When a tunnelling electron also scatters from a magnetic atom's spin inside the metal surface, the third-order conductance contains a logarithm of energy. The model here has a flat surface band of half-width $W$, with $W\gg kT,|eV|$, and surface and tip share the temperature $T$. How much can the shape of this logarithm reveal about $T$ and $W$ separately?

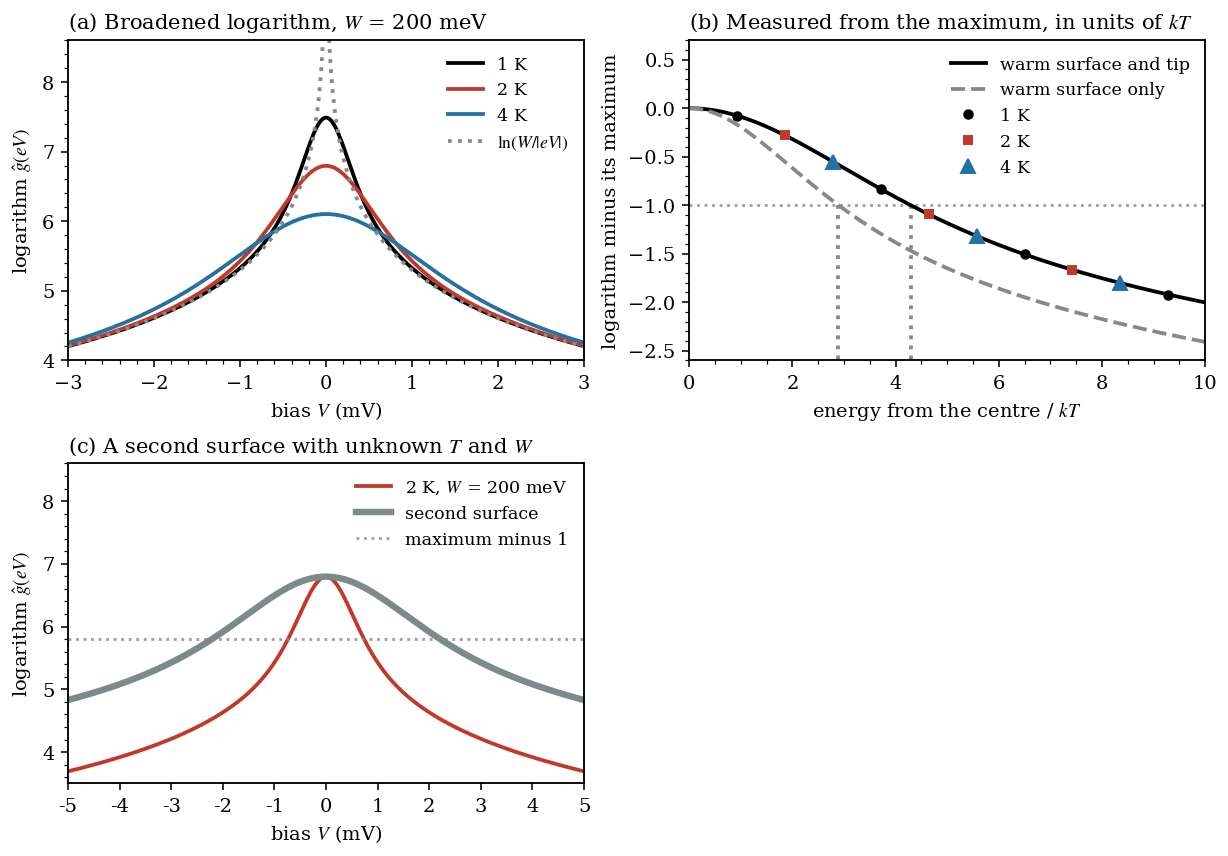

**Derivation.** The sharp logarithm $\ln(W/|E|)$ is averaged twice: over the thermal edge of the surface and over that of the tip. Measure both thermal energies in units of $kT$, as $s$ and $t$. Each then has the normalized weight $h(s)=1/[4\cosh^2(s/2)]$, and

$$\hat g(eV)=\ln W-\iint h(s)\,h(t)\,\ln|eV+kT(t-s)|\,ds\,dt .$$

Taking $kT$ out of the logarithm leaves

$$\hat g(eV)=\ln\frac{W}{kT}-L\!\left(\frac{eV}{kT}\right),$$

where $L$ is one fixed function. The height of the maximum therefore depends only on $W/T$, and the fall from it only on $eV/kT$. ∎

**Test.** In (a), each doubling of $T$ should lower the maximum by $\ln 2\approx0.69$; compare the three peaks. In (b), the markers from all three temperatures should share one curve, and they follow the solid line. It has fallen by 1 at $4.29\,kT$, which is $0.370$ meV per kelvin.

**New case.** In (c) the two maxima coincide, so the second surface has the same ratio as the first, $W/T=100$ meV/K. Now read the bias at which the thick grey curve meets the dotted line. Dividing it by $0.370$ mV/K gives $T\approx6$ K, and the common ratio then gives $W\approx600$ meV.

The tails provide a check that doesn't use the width. Far from the centre both curves approach $\ln(W/|eV|)$, so $T$ drops out and their vertical gap tends to the logarithm of the ratio of the two band widths, $\ln 3\approx1.1$. Measure it at the edge of the panel.